\section*{How does the Fuchs limiting sphere give the rate at which ions attach to a nanoparticle?}

\textbf{Question.} I need the rate at which positive cluster ions attach to a silica particle of diameter 20 nm in cleanroom air at 1 atm and 300 K. For a sphere of radius $a$ I can write down a diffusive rate coefficient $4\pi Da$ and a kinetic one $\pi a^2c$, where $D$ is the diffusion coefficient of the ions and $c$ their mean speed. The two scale differently with $a$, and neither contains the charge of the particle. How does the limiting-sphere construction join them, where does its Boltzmann factor come from, and how do I calculate the capture probability that appears in it?

\subsection*{Answer}

The construction divides space at a radius $R>a$, lets the ions diffuse outside and fly freely inside, and requires both regions to carry the same current. Problems 1 to 3 derive the coefficient, Problems 4 to 7 supply its ingredients, and Problem 8 evaluates it for a model of your particle.

Units are SI and $e_0>0$ is the elementary charge. The particle is a sphere at rest with charge $qe_0$, where $q$ is an integer. An ion has charge $+e_0$, mass $m$, mobility $\mu$ and mean speed $c=\sqrt{8kT/\pi m}$. Its potential energy $V(r)$ at distance $r$ from the centre vanishes at infinity, and $u=V/kT$. If $I$ ions attach per unit time when the distant ion density is $n_\infty$, the attachment coefficient is $\beta=I/n_\infty$. The results hold under four premises.

\begin{enumerate}
\item The state is steady and spherically symmetric, in a gas at rest at uniform temperature $T$. Ions do not interact with each other and are neither created nor destroyed in the gas.
\item For $r>R$ the ions drift and diffuse, with the Einstein relation $D=\mu kT/e_0$.
\item For $r<R$ they follow classical orbits without collisions. An ion that touches the particle gives up its charge; one that misses returns to the outer region.
\item The ions entering the sphere $r=R$ have the inward half of a Maxwell distribution at temperature $T$, whose full density is the value $n(R)$ of the outer solution.
\end{enumerate}

\subsection*{Problem 1. The outer region}

Find the relation between the current $I$ and the ion density at the limiting sphere.

\textbf{Solution.} The outward flux density is the sum of a diffusion term $-D\,dn/dr$ and a drift term $-(\mu/e_0)\,n\,dV/dr$. With the Einstein relation, the inward current through a sphere of radius $r$ is
\begin{equation}
I=4\pi r^2D\left(\frac{dn}{dr}+n\frac{du}{dr}\right)=4\pi r^2D\,e^{-u}\frac{d}{dr}\left(ne^{u}\right).
\end{equation}
By premise 1, $I$ is the same at every $r$. Divide by $4\pi r^2De^{-u}$ and integrate from $R$ to infinity, where $ne^u\to n_\infty$:
\begin{equation}\label{outer}
n_\infty-n(R)\,e^{u(R)}=\frac{IJ}{4\pi D},\qquad J=\int_R^\infty\frac{e^{V(r)/kT}}{r^2}\,dr .
\end{equation}
The integral $J$ is an inverse length, and it converges because $V\to0$. For $I=0$ the density is the Boltzmann value $n_\infty e^{-u(R)}$; an inward current lowers it below that value.

\subsection*{Problem 2. The ions that enter}

Find how many ions enter the limiting sphere per unit time, how they are distributed in energy and direction, and what current they deliver.

\textbf{Solution.} With $v_n$ the inward normal velocity, premise 4 gives the entering flux density
\begin{equation}
n(R)\sqrt{\frac{m}{2\pi kT}}\int_0^\infty v_n\,e^{-mv_n^2/2kT}\,dv_n=\frac{n(R)\,c}{4}.
\end{equation}
Multiplying by the area $4\pi R^2$ gives $\pi R^2c\,n(R)$ entries per unit time.

An ion of speed $v$ at angle $\theta$ to the inward normal is counted with its Maxwell weight $v^2e^{-mv^2/2kT}\sin\theta\,dv\,d\theta$ times its normal velocity $v\cos\theta$. Introduce the reduced kinetic energy $x=mv^2/2kT$ and the impact parameter $b=R\sin\theta$, both taken at entry. The normalised distribution of the entering ions is then
\begin{equation}\label{dist}
dP=x\,e^{-x}\,dx\,\frac{d(b^2)}{R^2},\qquad x>0,\quad 0\le b\le R .
\end{equation}
Define the capture probability $g$ as the fraction of this distribution that reaches the particle. The current delivered by the inner region is
\begin{equation}\label{inner}
I=g\,\pi R^2c\,n(R).
\end{equation}

\subsection*{Problem 3. Matching}

Eliminate $n(R)$ and find $\beta$.

\textbf{Solution.} Equation \eqref{outer} contains the product $n(R)e^{u(R)}$. Equation \eqref{inner} gives this product as $I/A$, where
\begin{equation}\label{A}
A=g\,\pi R^2c\,e^{-V(R)/kT}.
\end{equation}
Substitution yields $n_\infty=I\,[1/A+J/(4\pi D)]$, and therefore
\begin{equation}\label{fuchs}
\boxed{\;\beta=\frac{A}{1+AJ/(4\pi D)}\;}
\end{equation}
This is the Fuchs limiting-sphere attachment coefficient. Its inverse is the sum of a kinetic resistance $1/A$ and a diffusive resistance $J/(4\pi D)$, so $\beta$ is smaller than both $A$ and $4\pi D/J$. The ratio of the two resistances fixes the depletion of ions at the sphere:
\begin{equation}
X=\frac{AJ}{4\pi D},\qquad n(R)=\frac{n_\infty e^{-u(R)}}{1+X}.
\end{equation}
For $X\to0$ the density at $R$ takes its Boltzmann value and $\beta\to A$. The exponential in \eqref{A} thus converts the distant density into the equilibrium density at the place where free flight begins. For $X\to\infty$ the sphere acts as a perfect absorber and $\beta\to4\pi D/J$.

\subsection*{Problem 4. The radius of the sphere}

Let $\lambda$ be the length of a free flight. As a convention of the model, take $R$ to be the mean distance from the centre after a straight flight of length $\lambda$ that starts on the particle surface with a cosine distribution of directions. Calculate $R$, and recover the two coefficients of the question for $V=0$.

\textbf{Solution.} Let $\xi$ be the cosine of the angle to the outward normal, distributed as $2\xi\,d\xi$ between 0 and 1. The flight ends at a distance $\rho$ with $\rho^2=a^2+\lambda^2+2a\lambda\xi$. Changing the variable from $\xi$ to $\rho$ gives
\begin{equation}
R=\int_0^1 2\xi\rho\,d\xi=\frac{1}{a^2\lambda^2}\int_{\sqrt{a^2+\lambda^2}}^{a+\lambda}\rho^2\left(\rho^2-a^2-\lambda^2\right)d\rho ,
\end{equation}
and hence
\begin{equation}\label{R}
R=\frac{1}{a^2\lambda^2}\left[\frac{(a+\lambda)^5}{5}-\frac{(a^2+\lambda^2)(a+\lambda)^3}{3}+\frac{2(a^2+\lambda^2)^{5/2}}{15}\right].
\end{equation}
Being a mean of $\rho$, the radius lies between $\sqrt{a^2+\lambda^2}$ and $a+\lambda$.

For $V=0$ the orbits are straight and hit the particle when $b<a$, so \eqref{dist} gives $g=a^2/R^2$. Then $A=\pi a^2c$, $J=1/R$ and
\begin{equation}\label{free}
\beta=\frac{\pi a^2c}{1+a^2c/(4DR)}.
\end{equation}
Hold $\lambda$, $D$ and $c$ fixed. For $a\to0$ we have $R\to\lambda$, and $\beta$ approaches $\pi a^2c$. For $a\to\infty$ we have $R/a\to1$, and $\beta$ approaches $4\pi Da$. Your two coefficients are the two limits of \eqref{free}.

\subsection*{Problem 5. The capture probability}

Reduce $g$ to a single integral for a general central potential.

\textbf{Solution.} Use the coordinate $z=a^2/r^2$, which runs from $s=a^2/R^2$ at the limiting sphere to 1 at the particle, and write $U(z)$ for $u$ as a function of $z$. Two quantities are conserved along an orbit: the reduced total energy $E=x+U(s)$ and the reduced squared angular momentum $L=xb^2/a^2$. The centrifugal energy divided by $kT$ is $xb^2/r^2=Lz$, so
\begin{equation}
\frac{m\dot r^2}{2kT}=E-U(z)-Lz .
\end{equation}
The ion arrives if this stays positive all the way in, and it turns back if it meets a higher barrier. The capture condition is therefore
\begin{equation}\label{M}
E>M(L),\qquad M(L)=\max_{s\le z\le1}\,[\,U(z)+Lz\,].
\end{equation}
At $z=s$ this inequality reads $x>Ls$, which is $b<R$, so it includes the bounds of the distribution \eqref{dist}. At fixed $x$ we have $x\,d(b^2)=a^2\,dL$, and \eqref{dist} becomes $dP=s\,e^{U(s)}e^{-E}\,dE\,dL$. Integrating over $E$ from $M(L)$ to infinity leaves
\begin{equation}\label{K}
g=s\,e^{U(s)}K,\qquad A=\pi a^2c\,K,\qquad K=\int_0^\infty e^{-M(L)}\,dL .
\end{equation}
The number $K$ is the factor by which the potential changes the kinetic coefficient. For $U=0$ the maximum is $M=L$, which gives $K=1$ and $g=s$, as in Problem 4.

\subsection*{Problem 6. The Coulomb potential}

Find $J$ and $g$ for a charged particle that does not polarise.

\textbf{Solution.} Define
\begin{equation}
\ell=\frac{e_0^2}{4\pi\varepsilon_0kT},\qquad \Lambda=\frac{\ell}{a},
\end{equation}
so that $u=q\ell/r$ and $U=q\Lambda\sqrt z$. With $1/r$ as the integration variable,
\begin{equation}\label{JC}
J=\frac{e^{q\ell/R}-1}{q\ell}.
\end{equation}

For repulsion, $q>0$, the function $U+Lz$ increases with $z$. Its maximum is $M=q\Lambda+L$, at the particle surface, and
\begin{equation}\label{rep}
K=e^{-q\Lambda},\qquad A=\pi a^2c\,e^{-V(a)/kT}.
\end{equation}
The radius $R$ has cancelled from $A$: the Boltzmann factor at $R$ and the probability of climbing the rest of the barrier combine into the Boltzmann factor at $a$.

For attraction, $q<0$, the function $U+Lz$ is convex in $z$, so its maximum lies at an end of the interval. Let $w=U(s)-U(1)=|q|\Lambda(1-\sqrt s)$. The two end values are equal at $L_0=w/(1-s)$. Below $L_0$ the maximum is $U(s)+Ls$, and above it the maximum is $U(1)+L$. Equation \eqref{K} gives $g=1-e^{-sL_0}+s\,e^{w-L_0}$, and since $L_0-w=sL_0$,
\begin{equation}\label{att}
g=1-(1-s)\exp\left(-\frac{sw}{1-s}\right).
\end{equation}
As $|q|$ grows, $g\to1$, $A$ grows exponentially and $J$ approaches $1/(|q|\ell)$. Then $X\to\infty$, and $\beta$ approaches $4\pi D|q|\ell=|q|e_0\mu/\varepsilon_0$, which is the drift velocity in the Coulomb field times the area $4\pi r^2$.

\subsection*{Problem 7. A polarisable particle}

For a particle of relative permittivity $\varepsilon>1$ in a gas of relative permittivity 1, adopt the model potential
\begin{equation}\label{V}
V(r)=\frac{qe_0^2}{4\pi\varepsilon_0r}-\frac{\kappa e_0^2a^3}{8\pi\varepsilon_0r^2(r^2-a^2)},\qquad \kappa=\frac{\varepsilon-1}{\varepsilon+1}.
\end{equation}
The second term is the image energy of an isolated conducting sphere, scaled by $\kappa$ so that for $r\to a$ it approaches the image energy $-\kappa e_0^2/[16\pi\varepsilon_0(r-a)]$ of a flat dielectric wall. Find $K$ and $J$.

\textbf{Solution.} With $p=\kappa\Lambda/2$ the reduced potential is
\begin{equation}
U(z)=q\Lambda\sqrt z-\frac{pz^2}{1-z}.
\end{equation}
It tends to $-\infty$ at the surface, so the maximum in \eqref{M} lies either at the edge $z=s$ or at an interior point. An interior maximum requires $L=F(z)$ with $F$ increasing, where $F=-dU/dz$:
\begin{equation}
F=\frac{p}{(1-z)^2}-p-\frac{q\Lambda}{2\sqrt z},\qquad F'=\frac{2p}{(1-z)^3}+\frac{q\Lambda}{4z^{3/2}}.
\end{equation}
Let $z_1$ be the position of the interior maximum at the smallest $L$ for which it sets the barrier, and let $L_1=F(z_1)$. There are three cases.

For $q>0$, $F$ rises monotonically from $-\infty$ to $+\infty$ on $0<z<1$ and has one zero. Provided this zero exceeds $s$, the maximum is interior for every $L\ge0$. Then $z_1$ is that zero and $L_1=0$.

For $q=0$, $F$ is positive and increasing. The maximum stays at the edge until $L$ reaches $F(s)$, so $z_1=s$.

For $q<0$, $F$ is positive, so the edge is the maximum at $L=0$. The derivative $F'$ changes sign once, from negative to positive, because $(1-z)^3/z^{3/2}$ decreases monotonically. Provided $F'(s)<0$, an interior maximum appears away from the edge as $L$ grows. Its height rises with $L$ at the rate $z$, while the edge value rises at the smaller rate $s$. It overtakes the edge once, at the root $z_1>s$ of
\begin{equation}\label{tangent}
U(z_1)-U(s)+(z_1-s)F(z_1)=0 .
\end{equation}

In each case $M=U(s)+Ls$ for $L<L_1$. For larger $L$ use the position of the barrier as the integration variable, with $M=U+zF$ and $dL=F'\,dz$:
\begin{equation}\label{Kfull}
K=e^{-U(s)}\,\frac{1-e^{-sL_1}}{s}+\int_{z_1}^1e^{-U-zF}F'\,dz .
\end{equation}

For the neutral particle put $y=\sqrt p\,z/(1-z)$. Then $U+zF=y^2$ and $F=y^2+2\sqrt p\,y$, so the integral in \eqref{Kfull} is that of $2(y+\sqrt p)\,e^{-y^2}$ from $y_1=\sqrt p\,s/(1-s)$ to infinity. Since $U(s)+sL_1=y_1^2$,
\begin{equation}\label{K0}
K_{q=0}=\frac{e^{-U(s)}-e^{-y_1^2}}{s}+e^{-y_1^2}+\sqrt{\pi p}\,\operatorname{erfc}y_1 .
\end{equation}
For $s\to0$ the first term vanishes and $K_{q=0}\to1+\sqrt{\pi p}$.

Finally, the substitution $\eta=a/r$ puts the outer integral on a finite interval:
\begin{equation}\label{Jfull}
aJ=\int_0^{a/R}\exp\left(q\Lambda\eta-\frac{p\eta^4}{1-\eta^2}\right)d\eta .
\end{equation}

\subsection*{Problem 8. The silica particle in air}

Represent the particle by a sphere of diameter 20 nm with an assumed permittivity $\varepsilon=4$. Represent the positive cluster ions in air at 1 atm and 300 K by an assumed mass of 100 amu, an assumed mobility of 1.2 $\mathrm{cm^2/(V\,s)}$ and an assumed free flight $\lambda=15$ nm. The pressure enters through $\mu$ and $\lambda$, and all the results below belong to this model.

(a) Find $\beta$ for $q=-1,0,1,2$. (b) Find how it changes when polarisation is removed and when $\lambda$ is doubled. (c) Follow the charging of an initially neutral particle at an assumed constant ion density $n_\infty=10^{6}\ \mathrm{cm^{-3}}$, with no negative ions present.

\textbf{Solution.} (a) The radius is $a=10$ nm. The ions have $c=252$ m/s and $D=0.0310\ \mathrm{cm^2/s}$, so the two coefficients of the question are
\begin{equation}
\pi a^2c=7.92 \times 10^{-8}\ \mathrm{cm^3/s},\qquad 4\pi Da=3.90 \times 10^{-7}\ \mathrm{cm^3/s}.
\end{equation}
Equation \eqref{R} gives $R=22.9$ nm and $s=0.191$. The electrostatic parameters are $\ell=55.7$ nm, $\Lambda=5.57$, $\kappa=0.60$ and $p=1.67$.

Both provisos of Problem 7 are met: the zeros of $F$ for $q=1$ and $q=2$ exceed $s$, and $F'(s)=-10.3$ is negative for $q=-1$, where $z_1$ follows from \eqref{tangent}. Equations \eqref{Kfull} and \eqref{K0} give $K$, equation \eqref{K} gives $g$ and $A$, and \eqref{Jfull} gives $J$. Inserting these in \eqref{fuchs} produces the table, with $A$ and $\beta$ in $\mathrm{cm^3/s}$.

\begin{center}
\begin{tabular}{rcccccc}
$q$ & $z_1$ & $g$ & $A$ & $aJ$ & $X$ & $\beta$\\
\hline
$-1$ & $0.335$ & $0.842$ & $4.30 \times 10^{-6}$ & $0.163$ & $1.80$ & $1.54 \times 10^{-6}$\\
$0$ & $0.191$ & $0.588$ & $2.62 \times 10^{-7}$ & $0.431$ & $0.290$ & $2.03 \times 10^{-7}$\\
$1$ & $0.462$ & $0.173$ & $6.75 \times 10^{-9}$ & $1.82$ & $0.0316$ & $6.54 \times 10^{-9}$\\
$2$ & $0.570$ & $0.0305$ & $1.04 \times 10^{-10}$ & $11.2$ & $0.00299$ & $1.04 \times 10^{-10}$
\end{tabular}
\end{center}

For $q=-1$ we have $X>1$, so diffusion to the sphere is the larger resistance. For the neutral and positive particles $X<1$, and capture inside the sphere is the larger one. The first positive charge lowers $\beta$ by a factor of 31.1, and the second by a further factor of 63.0.

(b) For $\kappa=0$, use \eqref{free} for the neutral particle, and \eqref{JC} with \eqref{att} or \eqref{rep} for the charged ones. Dividing the tabulated coefficients by these values shows that polarisation multiplies $\beta$ by 1.17 for $q=-1$, by 2.80 for $q=0$ and by 21.7 for $q=1$. In the last case it lowers the barrier for a head-on ion from $V(a)=5.57\,kT$ to $3.12\,kT$.

Doubling $\lambda$ at fixed $D$ and $c$, with polarisation included, moves the limiting sphere to $R=37.4$ nm. This multiplies $\beta$ by 0.856 for $q=-1$ and by 1.09 for $q=0$, so the choice of $R$ is part of the model that the numbers refer to.

The particle diameter is varied in the figure, which shows $\beta$ for $q=0$ with $D$ and $c$ fixed and $\lambda=15$ nm. For $V=0$ the result \eqref{free} follows $\pi a^2c$ for small particles and bends over to $4\pi Da$ for large ones, passing below the crossing of the two lines at $2a=8D/c=98$ nm. Polarisation with $\varepsilon=4$ lifts $\beta$ well above $\pi a^2c$ for small particles, including the marked one of 20 nm, but matters little for large ones, where diffusion limits the current.

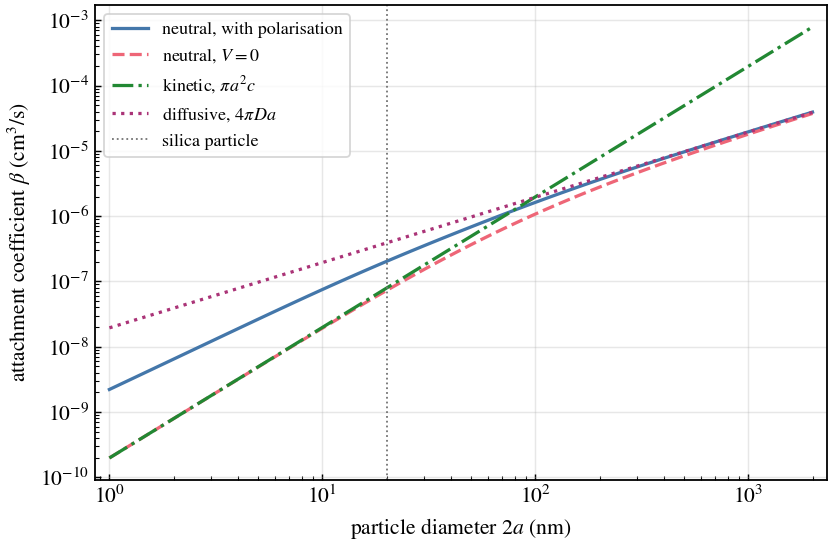

(c) Take attachments to be independent random events, with the steady rate $\nu_q=\beta_qn_\infty$ in charge state $q$. The mean waiting time $1/\nu_q$ for the next ion is 0.651 s for $q=-1$, 4.92 s for $q=0$ and 153 s for $q=1$. The probabilities $P_q$ of the lowest two states of an initially neutral particle obey
\begin{equation}
\frac{dP_0}{dt}=-\nu_0P_0,\qquad \frac{dP_1}{dt}=\nu_0P_0-\nu_1P_1 ,
\end{equation}
with $P_0(0)=1$ and $P_1(0)=0$. The solution is
\begin{equation}
P_0=e^{-\nu_0t},\qquad P_1=\frac{\nu_0}{\nu_0-\nu_1}\left(e^{-\nu_1t}-e^{-\nu_0t}\right).
\end{equation}
The probability of a single charge peaks when $\nu_0P_0=\nu_1P_1$, that is, at
\begin{equation}
t_*=\frac{\ln(\nu_0/\nu_1)}{\nu_0-\nu_1}=17.5\ \mathrm{s},\qquad P_1(t_*)=e^{-\nu_1t_*}.
\end{equation}
At that moment the model particle is still neutral with probability 0.029, carries one positive charge with probability 0.892, and carries two or more with probability 0.079.